\section{Velocity matrix elements in a Wannier basis}

\subsection{Premises and conventions}

Within a group of bands, the velocity matrix elements of a crystal follow from two sets of numbers: the matrix elements of the Hamiltonian and those of the position operator between Wannier functions. The derivation rests on four premises.

\begin{enumerate}
\item[(i)] The electrons are independent and have charge $-e$, with $e>0$, and mass $m_e$. Their Hamiltonian $H$ commutes with the translations through the lattice vectors $\mathbf R$ of an infinite crystal. It may contain nonlocal potentials and spin--orbit coupling.
\item[(ii)] The Wannier functions $|\mathbf Ra\rangle$ are orthonormal translates of the functions $|\mathbf 0a\rangle$ of the home cell; the label $a$ includes spin. They decay fast enough that the lattice sums below converge absolutely and may be differentiated term by term.
\item[(iii)] The space that they span is invariant under $H$. With the projectors $P=\sum_{\mathbf Ra}|\mathbf Ra\rangle\langle\mathbf Ra|$ and $Q=1-P$, this means $PHQ=QHP=0$.
\item[(iv)] The electric field acting on the electrons is uniform and is treated to first order.
\end{enumerate}

For a two-dimensional crystal all vectors lie in its plane. The symbol $\nabla$ denotes the gradient with respect to the wave vector $\mathbf k$. The Bloch sums carry the phase of the lattice vector alone,
\begin{equation}
|\mathbf ka\rangle=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\,|\mathbf Ra\rangle ,
\label{eq:bloch}
\end{equation}
and are normalised to one unit cell. An operator $O$ that commutes with the lattice translations has elements $\langle\mathbf R'a|O|\mathbf Rb\rangle=O_{ab}(\mathbf R-\mathbf R')$, where $O_{ab}(\mathbf R)=\langle\mathbf 0a|O|\mathbf Rb\rangle$. Inserting Eq.~\eqref{eq:bloch} and shifting the summation variable by $\mathbf R'$ gives
\begin{equation}
PO|\mathbf kb\rangle=\sum_a|\mathbf ka\rangle\,O^W_{ab}(\mathbf k),\qquad
O^W_{ab}(\mathbf k)=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\,O_{ab}(\mathbf R).
\label{eq:periodic}
\end{equation}
Such an operator therefore conserves $\mathbf k$, and the finite matrix $O^W(\mathbf k)$ represents it in the Wannier space. The two matrices that define a tight-binding model are
\begin{align}
H^W_{ab}(\mathbf k)&=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\,H_{ab}(\mathbf R),
&H_{ab}(\mathbf R)&=\langle\mathbf 0a|H|\mathbf Rb\rangle,
\label{eq:HW}\\
\mathbf A^W_{ab}(\mathbf k)&=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\,\mathbf r_{ab}(\mathbf R),
&\mathbf r_{ab}(\mathbf R)&=\langle\mathbf 0a|\mathbf r|\mathbf Rb\rangle.
\label{eq:AW}
\end{align}

The position operator does not commute with translations, so Eq.~\eqref{eq:periodic} does not apply to it. Shifting the integration variable by $\mathbf R'$ turns $\mathbf r$ into $\mathbf r+\mathbf R'$, and orthonormality then gives
\begin{equation}
\langle\mathbf R'a|\mathbf r|\mathbf Rb\rangle
=\mathbf R\,\delta_{\mathbf R\mathbf R'}\delta_{ab}+\mathbf r_{ab}(\mathbf R-\mathbf R').
\label{eq:position}
\end{equation}
Since $\mathbf r$ is Hermitian, Eq.~\eqref{eq:position} implies $\mathbf r_{ab}(\mathbf R)^*=\mathbf r_{ba}(-\mathbf R)$. Each Cartesian component of $\mathbf A^W(\mathbf k)$ is thus a Hermitian matrix.

\subsection{Coupling to a uniform field}

In a uniform field $\boldsymbol{\mathcal E}(t)=-\partial_t\boldsymbol{\mathcal A}(t)$ the Schr\"odinger equation reads $i\hbar\,\partial_t\psi=(H+e\boldsymbol{\mathcal E}\cdot\mathbf r)\psi$. Substitute $\psi=\exp(ie\boldsymbol{\mathcal A}\cdot\mathbf r/\hbar)\,\psi'$. The time derivative of the exponential produces $e\boldsymbol{\mathcal E}\cdot\mathbf r$ on the left, which cancels the same term on the right. Hence $\psi'$ evolves under
\begin{equation}
H(\boldsymbol{\mathcal A})
=e^{-ie\boldsymbol{\mathcal A}\cdot\mathbf r/\hbar}\,H\,e^{ie\boldsymbol{\mathcal A}\cdot\mathbf r/\hbar}
=H+e\,\boldsymbol{\mathcal A}\cdot\mathbf v+O(\mathcal A^2),
\label{eq:coupling}
\end{equation}
where expansion of the exponentials identifies
\begin{equation}
\hbar\mathbf v=i[H,\mathbf r].
\label{eq:vdef}
\end{equation}
The operator that couples to the vector potential is thus the Heisenberg velocity. For $H=\mathbf p^2/2m_e+V(\mathbf r)$ it equals $\mathbf p/m_e$. Equation~\eqref{eq:vdef} also covers the nonlocal and spin--orbit terms admitted in premise (i), because no particular form of $H$ was used. A translation adds a constant vector to $\mathbf r$, and a constant commutes with $H$. The velocity therefore commutes with translations, and Eq.~\eqref{eq:periodic} applies to it.

\subsection{The velocity in the Wannier basis}

Insert $1=P+Q$ between the two factors of each product in the commutator:
\begin{equation}
P[H,\mathbf r]P=[PHP,P\mathbf rP]+PHQ\,\mathbf rP-P\mathbf r\,QHP .
\label{eq:project}
\end{equation}
The last two terms vanish by premise (iii). Although $\mathbf r$ can connect the Wannier space to other bands, these connections drop out, and the sum over intermediate states may be restricted to Wannier functions:
\begin{equation}
\hbar\mathbf v_{ab}(\mathbf R)=i\sum_{\mathbf R'a'}\Big[
\langle\mathbf 0a|H|\mathbf R'a'\rangle\langle\mathbf R'a'|\mathbf r|\mathbf Rb\rangle
-\langle\mathbf 0a|\mathbf r|\mathbf R'a'\rangle\langle\mathbf R'a'|H|\mathbf Rb\rangle\Big].
\end{equation}
In the first product, the first term of Eq.~\eqref{eq:position} selects $\mathbf R'=\mathbf R$ and $a'=b$. In the second product the position element is $\mathbf r_{aa'}(\mathbf R')$ by definition. Hence
\begin{equation}
\begin{split}
\hbar\mathbf v_{ab}(\mathbf R)={}&i\mathbf R\,H_{ab}(\mathbf R)\\
&+i\sum_{\mathbf R'a'}\Big[H_{aa'}(\mathbf R')\,\mathbf r_{a'b}(\mathbf R-\mathbf R')
-\mathbf r_{aa'}(\mathbf R')\,H_{a'b}(\mathbf R-\mathbf R')\Big].
\end{split}
\label{eq:vreal}
\end{equation}
Multiply by $e^{i\mathbf k\cdot\mathbf R}$ and sum over $\mathbf R$. The first term becomes the gradient of Eq.~\eqref{eq:HW}, since $i\mathbf R\,e^{i\mathbf k\cdot\mathbf R}=\nabla e^{i\mathbf k\cdot\mathbf R}$. The other two are lattice convolutions. Writing $e^{i\mathbf k\cdot\mathbf R}=e^{i\mathbf k\cdot\mathbf R'}e^{i\mathbf k\cdot(\mathbf R-\mathbf R')}$ and summing independently over $\mathbf R'$ and $\mathbf R-\mathbf R'$, as premise (ii) permits, turns each into a matrix product. The result is
\begin{equation}
\hbar\mathbf v^W(\mathbf k)=\nabla H^W(\mathbf k)+i\big[H^W(\mathbf k),\mathbf A^W(\mathbf k)\big].
\label{eq:vW}
\end{equation}
A shift of the coordinate origin adds a multiple of the unit matrix to $\mathbf A^W$ and leaves Eq.~\eqref{eq:vW} unchanged.

\subsection{The velocity in the band basis}

Let the unitary matrix $U(\mathbf k)$ diagonalise $H^W(\mathbf k)$:
\begin{equation}
[U^\dagger H^WU]_{mn}=\varepsilon_n\delta_{mn},\qquad
|\psi_{n\mathbf k}\rangle=\sum_a|\mathbf ka\rangle\,U_{an}.
\end{equation}
By premise (iii) the states $|\psi_{n\mathbf k}\rangle$ are eigenstates of $H$ itself, with energies $\varepsilon_n(\mathbf k)$. The velocity elements between them are $\mathbf v_{mn}=[U^\dagger\mathbf v^WU]_{mn}$. In the commutator of Eq.~\eqref{eq:vW}, $H^W$ acting to the left gives $\varepsilon_m$ and acting to the right gives $\varepsilon_n$. Therefore
\begin{equation}
\boxed{\;\hbar\mathbf v_{mn}(\mathbf k)=\big[U^\dagger\,\nabla H^W\,U\big]_{mn}
+i(\varepsilon_m-\varepsilon_n)\big[U^\dagger\mathbf A^WU\big]_{mn}\;}
\label{eq:main}
\end{equation}
under premises (i)--(iii). No derivative of $U$ has been taken, so Eq.~\eqref{eq:main} holds for any choice of the phases of the eigenvectors and also at degeneracies. The second term vanishes between states of equal energy.

For light of polarisation $\hat{\mathbf e}$, with $\hat{\mathbf e}^*\cdot\hat{\mathbf e}=1$, write $\boldsymbol{\mathcal A}=\mathcal A_0(\hat{\mathbf e}\,e^{-i\omega t}+\text{c.c.})$ with real $\mathcal A_0$ and $\omega>0$. Under premise (iv), Fermi's golden rule applied to Eq.~\eqref{eq:coupling} gives the absorption rate from a filled state $n$ to an empty state $m$,
\begin{equation}
w_{n\to m}=\frac{2\pi e^2\mathcal A_0^2}{\hbar}\,|\hat{\mathbf e}\cdot\mathbf v_{mn}|^2\,
\delta(\varepsilon_m-\varepsilon_n-\hbar\omega).
\end{equation}
We measure the strength of the transition by the dimensionless oscillator strength
\begin{equation}
f_{mn}=\frac{2m_e\,|\hat{\mathbf e}\cdot\mathbf v_{mn}|^2}{\varepsilon_m-\varepsilon_n}.
\label{eq:f}
\end{equation}

\subsection{Changes of basis}

To find how the two terms depend on the basis, introduce the cell-periodic functions $|u_{\mathbf ka}\rangle=e^{-i\mathbf k\cdot\mathbf r}|\mathbf ka\rangle$. Acting on the phase $e^{i\mathbf k\cdot(\mathbf R-\mathbf r)}$ of each term, $i\nabla$ brings down $\mathbf r-\mathbf R$. In an integral over one cell, the lattice sum in the bra extends the integration to all space, so that
\begin{equation}
i\langle u_{\mathbf ka}|\nabla u_{\mathbf kb}\rangle_{\rm cell}
=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\langle\mathbf 0a|(\mathbf r-\mathbf R)|\mathbf Rb\rangle
=\mathbf A^W_{ab}(\mathbf k).
\end{equation}
The term in $\mathbf R$ has dropped out by orthonormality. Thus $\mathbf A^W$ is the Berry connection of the Bloch sums.

Now take new functions $|u'_{\mathbf kb}\rangle=\sum_a|u_{\mathbf ka}\rangle W_{ab}(\mathbf k)$, with $W$ unitary and differentiable, and put $\boldsymbol\Gamma=W^\dagger\nabla W$. The product rule gives the new matrices
\begin{equation}
H'=W^\dagger H^WW,\qquad \mathbf A'=W^\dagger\mathbf A^WW+i\boldsymbol\Gamma .
\label{eq:transform}
\end{equation}
Differentiating $W^\dagger W=1$ yields $(\nabla W^\dagger)W=-\boldsymbol\Gamma$, and consequently
\begin{align}
\nabla H'&=W^\dagger(\nabla H^W)W+[H',\boldsymbol\Gamma],
\label{eq:gradprime}\\
i[H',\mathbf A']&=W^\dagger\,i[H^W,\mathbf A^W]\,W-[H',\boldsymbol\Gamma].
\end{align}
The extra commutators cancel in the sum:
\begin{equation}
\nabla H'+i[H',\mathbf A']=W^\dagger\,\hbar\mathbf v^W\,W .
\label{eq:covariance}
\end{equation}
The eigenvector matrix in the new basis is $W^\dagger U$. Equation~\eqref{eq:main} therefore gives the same $\mathbf v_{mn}$ in every such basis, while its two terms separately depend on the basis.

Where the bands are nondegenerate, $U$ can be chosen differentiable and we may set $W=U$. Then $H'$ is diagonal, and Eq.~\eqref{eq:covariance} becomes
\begin{equation}
\hbar\mathbf v_{mn}=\delta_{mn}\nabla\varepsilon_n
+i(\varepsilon_m-\varepsilon_n)\big[U^\dagger\mathbf A^WU+iU^\dagger\nabla U\big]_{mn}.
\label{eq:berry}
\end{equation}
The diagonal elements are the group velocities, which $H^W$ determines without $\mathbf A^W$. The interband elements are proportional to the Berry connection of the bands, the quantity in square brackets. One part of it comes from the variation of the eigenvectors with $\mathbf k$, and the other from the position elements of the Wannier functions.

\subsection{The Peierls form and the dipole correction}

Separate the Wannier centres $\boldsymbol\tau_a=\mathbf r_{aa}(\mathbf 0)$ from the remaining position elements:
\begin{equation}
\mathbf r_{ab}(\mathbf R)=\boldsymbol\tau_a\,\delta_{ab}\delta_{\mathbf R\mathbf 0}+\boldsymbol\xi_{ab}(\mathbf R).
\label{eq:split}
\end{equation}
The dipole elements $\boldsymbol\xi_{ab}(\mathbf R)$ are off-diagonal in the combined label $(\mathbf R,a)$. They comprise the elements between different orbitals of one atom and those between functions on different atoms.

The Peierls form results from replacing $\mathbf r$ in Eq.~\eqref{eq:coupling} by the diagonal operator with eigenvalue $\mathbf R+\boldsymbol\tau_a$ on $|\mathbf Ra\rangle$. The two exponentials then act as numbers, and each Hamiltonian element acquires a phase:
\begin{equation}
H_{ab}(\mathbf R)\to H_{ab}(\mathbf R)\,
\exp\Big[\frac{ie}{\hbar}\,\boldsymbol{\mathcal A}\cdot(\mathbf R+\boldsymbol\tau_b-\boldsymbol\tau_a)\Big].
\end{equation}
This is the substitution $\mathbf k\to\mathbf k+e\boldsymbol{\mathcal A}/\hbar$ in the matrix
\begin{equation}
\tilde H_{ab}(\mathbf k)=\sum_{\mathbf R}e^{i\mathbf k\cdot(\mathbf R+\boldsymbol\tau_b-\boldsymbol\tau_a)}H_{ab}(\mathbf R).
\end{equation}
Comparison with the linear term of Eq.~\eqref{eq:coupling} shows that the Peierls velocity is $\nabla\tilde H/\hbar$ in this basis.

The matrix $\tilde H$ is the $H'$ of Eq.~\eqref{eq:transform} for $W_{ab}=\delta_{ab}e^{i\mathbf k\cdot\boldsymbol\tau_a}$. For this choice $\boldsymbol\Gamma=i\boldsymbol\tau$, where $\boldsymbol\tau$ is the diagonal matrix of the centres, which commutes with $W$. Equation~\eqref{eq:gradprime} gives $\nabla\tilde H=W^\dagger(\nabla H^W+i[H^W,\boldsymbol\tau])W$. Transforming with the eigenvector matrix $W^\dagger U$, we obtain the Peierls velocity between bands,
\begin{equation}
\hbar\mathbf v^{\rm P}_{mn}=\big[U^\dagger\,\nabla H^W\,U\big]_{mn}
+i(\varepsilon_m-\varepsilon_n)\big[U^\dagger\boldsymbol\tau\,U\big]_{mn}.
\label{eq:peierls}
\end{equation}
Subtraction from Eq.~\eqref{eq:main} leaves the dipole correction
\begin{equation}
\begin{gathered}
\hbar(\mathbf v_{mn}-\mathbf v^{\rm P}_{mn})
=i(\varepsilon_m-\varepsilon_n)\big[U^\dagger(\mathbf A^W-\boldsymbol\tau)U\big]_{mn},\\
(\mathbf A^W-\boldsymbol\tau)_{ab}=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\,\boldsymbol\xi_{ab}(\mathbf R).
\end{gathered}
\label{eq:correction}
\end{equation}
The Peierls form thus retains the Wannier centres and omits the off-diagonal position elements. If all centres in the cell coincide, $\boldsymbol\tau$ is a multiple of the unit matrix, and the Peierls form reduces to the first term of Eq.~\eqref{eq:main}.

\subsection{The atomic limit}

Let all hopping vanish, so that $H_{ab}(\mathbf R)=E_a\delta_{ab}\delta_{\mathbf R\mathbf 0}$, and let functions on different atoms have no overlap. Then $\nabla H^W=0$ and we may take $U=1$. Both terms of Eq.~\eqref{eq:peierls} vanish, the second because $\boldsymbol\tau$ is diagonal. For two orbitals of one atom, Eq.~\eqref{eq:main} gives
\begin{equation}
\mathbf v^{\rm P}_{ab}=0,\qquad
\hbar\mathbf v_{ab}=i(E_a-E_b)\,\langle\mathbf 0a|\mathbf r|\mathbf 0b\rangle .
\label{eq:atomic}
\end{equation}
The intra-atomic dipole carries the whole transition. For orbitals of definite parity about the atom it vanishes unless their parities are opposite, as they are in $\langle s|x|p_x\rangle$.

An isotropic harmonic well of frequency $\omega_0$ allows a direct check. With $\ell^2=\hbar/m_e\omega_0$, its normalised lowest orbitals are $\phi_s\propto e^{-r^2/2\ell^2}$ and $\phi_{p_x}=\sqrt2\,(x/\ell)\phi_s$, and they are separated by $\hbar\omega_0$. Gaussian integration gives
\begin{equation}
\langle s|x|p_x\rangle=\frac{\ell}{\sqrt2},\qquad
\Big\langle s\Big|\frac{-i\hbar\,\partial_x}{m_e}\Big|p_x\Big\rangle
=-\frac{i\hbar}{\sqrt2\,m_e\ell}=-\frac{i\omega_0\ell}{\sqrt2}.
\end{equation}
The second value agrees with Eq.~\eqref{eq:atomic} for $E_s-E_{p_x}=-\hbar\omega_0$. For polarisation along $x$, Eq.~\eqref{eq:f} gives an oscillator strength of $1$, where the Peierls form gives $0$.

The same well shows how a change of basis moves weight between the two contributions. The hybrids $|h_\pm\rangle=(|s\rangle\pm|p_x\rangle)/\sqrt2$ have centres $\tau_\pm=\pm\ell/\sqrt2$ on the $x$ axis and no off-diagonal element of $x$. They are coupled by the hopping $H_{+-}=-\hbar\omega_0/2$. The Peierls term $iH_{+-}(\tau_--\tau_+)=i\hbar\omega_0\ell/\sqrt2$ is now the entire element of $\hbar v^x$ between them. No basis removes all the dipole elements, however. If $\boldsymbol\xi$ vanished, $PxP$ and $PyP$ would be diagonal together and would commute, whereas in the space of the $s$ and $p$ orbitals $\langle p_x|[PxP,PyP]|p_y\rangle=\ell^2/2$.

\subsection{The A transition in a three-band model of MoS$_2$}

\paragraph{Model.}
We model a single layer by a triangular lattice of metal sites with lattice constant $a_L$ and site symmetry $D_{3h}$, with $x\to-x$ as one of the mirrors. The six neighbours of a site lie at $\pm\mathbf R_j$, where $\mathbf R_j=a_L(\cos\varphi_j,\sin\varphi_j)$ and $\varphi_j=2\pi(j-1)/3$ for $j=1,2,3$. For each spin $s=\pm1$ a site carries three real Wannier functions $|z^2\rangle$, $|xy\rangle$ and $|x^2-y^2\rangle$, which transform under $D_{3h}$ like the $d$ orbitals of the same names. The first has on-site energy $E_0$ and the other two have $E_2$. The model keeps real, spin-independent hopping between nearest neighbours, and dipole elements within a site.

The mirror reverses $\mathbf R_1$ and changes the sign of $|xy\rangle$, while Hermiticity makes $H(-\mathbf R_1)$ the transpose of $H(\mathbf R_1)$. Together these conditions give, in the order of the functions above,
\begin{equation}
h\equiv H(\mathbf R_1)=
\begin{pmatrix}t_0&t_1&t_2\\-t_1&t_{11}&t_{12}\\t_2&-t_{12}&t_{22}\end{pmatrix}.
\end{equation}
As Wannier basis we use the combinations $|\mu\rangle$, with $\mu=0,\pm2$, defined by $|0\rangle=|z^2\rangle$ and $|{\pm2}\rangle=(|x^2-y^2\rangle\pm i|xy\rangle)/\sqrt2$. An anticlockwise rotation through $\varphi_j$ multiplies $|\mu\rangle$ by $e^{-i\mu\varphi_j}$. The elements of $h$ needed below are
\begin{equation}
h_{00}=t_0,\qquad
h_{\pm2,\pm2}=\tfrac12(t_{11}+t_{22})\mp it_{12},\qquad
h_{0,+2}=h_{+2,0}=\frac{t_2+it_1}{\sqrt2}.
\end{equation}
Spin--orbit coupling is included as an on-site energy $\lambda\mu s/2$ with $\lambda>0$, so spin is conserved. Rotational symmetry gives $H_{\mu\nu}(\mathbf R_j)=e^{-i(\mu-\nu)\varphi_j}h_{\mu\nu}$, and Eq.~\eqref{eq:HW} becomes
\begin{equation}
\begin{split}
H^W_{\mu\nu}(\mathbf k)={}&\big(E_{|\mu|}+\tfrac12\lambda\mu s\big)\delta_{\mu\nu}\\
&+\sum_{j=1}^3e^{-i(\mu-\nu)\varphi_j}
\big(h_{\mu\nu}e^{i\mathbf k\cdot\mathbf R_j}+h^*_{\nu\mu}e^{-i\mathbf k\cdot\mathbf R_j}\big).
\end{split}
\label{eq:H3}
\end{equation}

\paragraph{Levels at the zone corner.}
At $\mathbf K=(4\pi/3a_L,0)$ the three phases $e^{i\mathbf K\cdot\mathbf R_j}$ all equal $\zeta=e^{-2\pi i/3}$. The remaining sum $\sum_je^{-i(\mu-\nu)\varphi_j}$ equals $3\delta_{\mu\nu}$, because neither $2$ nor $4$ is a multiple of $3$. Hence $H^W(\mathbf K)$ is diagonal and $U=1$. The hopping contributes $6\,\mathrm{Re}(\zeta h_{\mu\mu})$ to each level:
\begin{equation}
\varepsilon_0=E_0-3t_0,\qquad
\varepsilon_{\pm2}=E_2-\tfrac32(t_{11}+t_{22})\mp3\sqrt3\,t_{12}\pm\lambda s .
\label{eq:levels}
\end{equation}
We take parameters for which $\varepsilon_{+2}<\varepsilon_0<\varepsilon_{-2}$, with the lowest level of each spin filled. The A transition is defined as the transition from the higher of the two filled levels, $\mu=+2$ with $s=+1$, to the level $\mu=0$ of the same spin. Its energy is
\begin{equation}
\Delta_A=\varepsilon_0-\varepsilon_{+2}\big|_{s=+1}.
\end{equation}

\paragraph{Gradient term.}
Differentiating Eq.~\eqref{eq:H3} at $\mathbf K$ gives
\begin{equation}
\nabla H^W_{0,+2}=i\big(\zeta h_{0,+2}-\zeta^*h^*_{+2,0}\big)\sum_je^{2i\varphi_j}\mathbf R_j .
\end{equation}
The prefactor equals $-2\,\mathrm{Im}(\zeta h_{0,+2})=(t_1+\sqrt3\,t_2)/\sqrt2$. When the cosine and sine in $\mathbf R_j$ are written as exponentials, the terms in $e^{i\varphi_j}$ sum to zero and those in $e^{3i\varphi_j}=1$ give $\tfrac32a_L(1,-i)$. Thus
\begin{equation}
\nabla H^W_{0,+2}=\gamma_{\rm P}\,(1,-i),\qquad
\gamma_{\rm P}=\frac{3a_L}{2\sqrt2}\,\big(t_1+\sqrt3\,t_2\big).
\label{eq:gammaP}
\end{equation}

\paragraph{Dipole term.}
A rotation through $2\pi/3$ multiplies $x\pm iy$ by $e^{\pm2\pi i/3}$. The on-site element $\langle\mu|x\pm iy|\nu\rangle$ therefore vanishes unless $\mu-\nu\mp1$ is a multiple of $3$. For $\mu=\nu$ this places all three centres on the site, so Eq.~\eqref{eq:gammaP} is the Peierls value of $\hbar\mathbf v_{0,+2}$. For the A transition it gives $\langle0|x-iy|{+2}\rangle=0$, that is, $\langle0|y|{+2}\rangle=-i\langle0|x|{+2}\rangle$. The mirror forces $\langle z^2|x|x^2-y^2\rangle=0$. One real length then fixes the element:
\begin{equation}
\mathbf A^W_{0,+2}=\frac{i\xi}{\sqrt2}\,(1,-i),\qquad \xi=\langle z^2|x|xy\rangle .
\label{eq:xi}
\end{equation}
The dipole between $|{+2}\rangle$ and $|{-2}\rangle$ does not enter this transition, since $U=1$ at $\mathbf K$.

For pure $d$ orbitals, parity would make $\xi$ zero. The group $D_{3h}$ contains no inversion, and it allows $|xy\rangle$ and $|x^2-y^2\rangle$ to contain $p_x$ and $p_y$, respectively, with a common real amplitude $\eta$. The reason is that $p_y+ip_x$ has angular momentum $-1$, which equals $2$ modulo $3$, and the mirror parities match. If $|z^2\rangle$ is a pure $d$ orbital, this admixture gives the intra-atomic dipole $\xi=\eta\langle d_{z^2}|x|p_x\rangle$.

\paragraph{Transition strength.}
Inserting Eqs.~\eqref{eq:gammaP} and \eqref{eq:xi} into Eq.~\eqref{eq:main} gives
\begin{equation}
\hbar\mathbf v_{0,+2}(\mathbf K)=\gamma\,(1,-i),\qquad
\gamma=\gamma_{\rm P}-\frac{\Delta_A\,\xi}{\sqrt2}.
\label{eq:gamma}
\end{equation}
Both terms are proportional to the same complex vector. With or without the correction, the transition is therefore forbidden for $\hat{\mathbf e}=(1,-i)/\sqrt2$, and for $\hat{\mathbf e}=(1,i)/\sqrt2$ it is twice as strong as for linear polarisation in the plane. For linear polarisation, Eq.~\eqref{eq:f} gives the strength $f_A$ and its ratio to the Peierls value $f_A^{\rm P}$:
\begin{equation}
f_A=\frac{2m_e\gamma^2}{\hbar^2\Delta_A},\qquad
\frac{f_A}{f_A^{\rm P}}=\left[1-\frac{2\Delta_A\,\xi}{3a_L\,(t_1+\sqrt3\,t_2)}\right]^2 .
\label{eq:fA}
\end{equation}
Reversing the sign of the function $|z^2\rangle$ reverses $t_1$, $t_2$ and $\xi$ together and leaves Eq.~\eqref{eq:fA} unchanged. The sign of $\xi$ relative to $t_1+\sqrt3\,t_2$ is thus independent of that convention.

\paragraph{Numerical illustration.}
For the lattice constant we use $a_L=3.16$~\AA, the compiled in-plane value for bulk 2H-MoS$_2$ at 300~K (listed by arXiv:1605.07067). All other parameters are assumed round values, so the results are those of the model. The on-site energies are $E_0=1.0$~eV and $E_2=2.0$~eV, and the spin--orbit parameter is $\lambda=0.08$~eV. The hoppings are $t_0=-0.2$~eV, $t_1=0.4$~eV, $t_2=0.5$~eV, $t_{11}=0.2$~eV, $t_{12}=0.35$~eV and $t_{22}=0.05$~eV. The dipole has the assumed magnitude $|\xi|=0.3$~\AA, and we evaluate both signs.

For $s=+1$, Eq.~\eqref{eq:levels} gives $\varepsilon_{+2}=-0.114$~eV, $\varepsilon_0=1.600$~eV and $\varepsilon_{-2}=3.364$~eV, in the required order. The transition energy is $\Delta_A=1.714$~eV. The gradient term is $\gamma_{\rm P}=4.243$~eV\,\AA, and the dipole term has the magnitude $\Delta_A|\xi|/\sqrt2=0.364$~eV\,\AA, or 8.6\% of $\gamma_{\rm P}$. Equations~\eqref{eq:gamma} and \eqref{eq:fA} then give the following values.

\begin{center}
\begin{tabular}{lccc}
\hline
$\xi$ (\AA) & $\gamma$ (eV\,\AA) & $f_A$ & $f_A/f_A^{\rm P}$\\
\hline
$0$ (Peierls form) & 4.243 & 2.76 & 1\\
$+0.3$ & 3.880 & 2.31 & 0.836\\
$-0.3$ & 4.607 & 3.25 & 1.179\\
\hline
\end{tabular}
\end{center}

The three cases share the matrix $H^W(\mathbf k)$, and hence the same band energies and group velocities at every $\mathbf k$. Relative to the Peierls form, the on-site dipole lowers the strength of the model's A transition by 16.4\% for positive $\xi$ and raises it by 17.9\% for negative $\xi$.

The strength $f_A$ falls steadily with increasing $\xi$ over the range of the figure and crosses the constant Peierls value $f_A^{\rm P}=2.76$ at $\xi=0$. The curve is Eq.~\eqref{eq:fA} for linear polarisation, with $\Delta_A=1.714$~eV and $\gamma_{\rm P}=4.243$~eV\,\AA\ held fixed. It is an arc of a parabola, nearly straight between the marked values $\xi=\pm0.3$~\AA\ because the dipole term there is small compared with $\gamma_{\rm P}$.

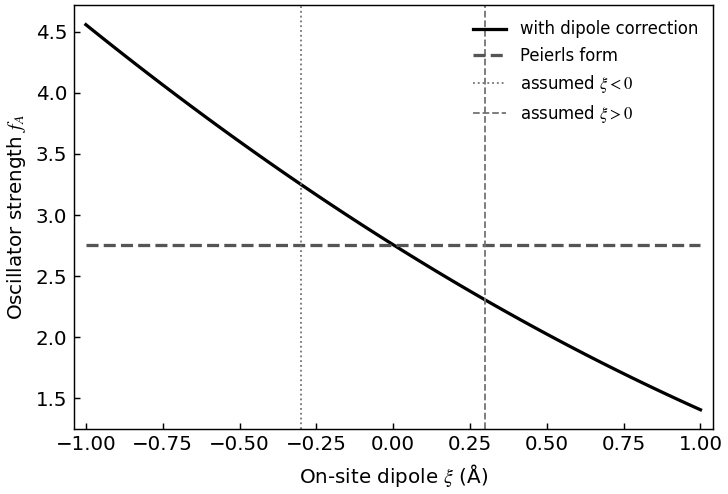

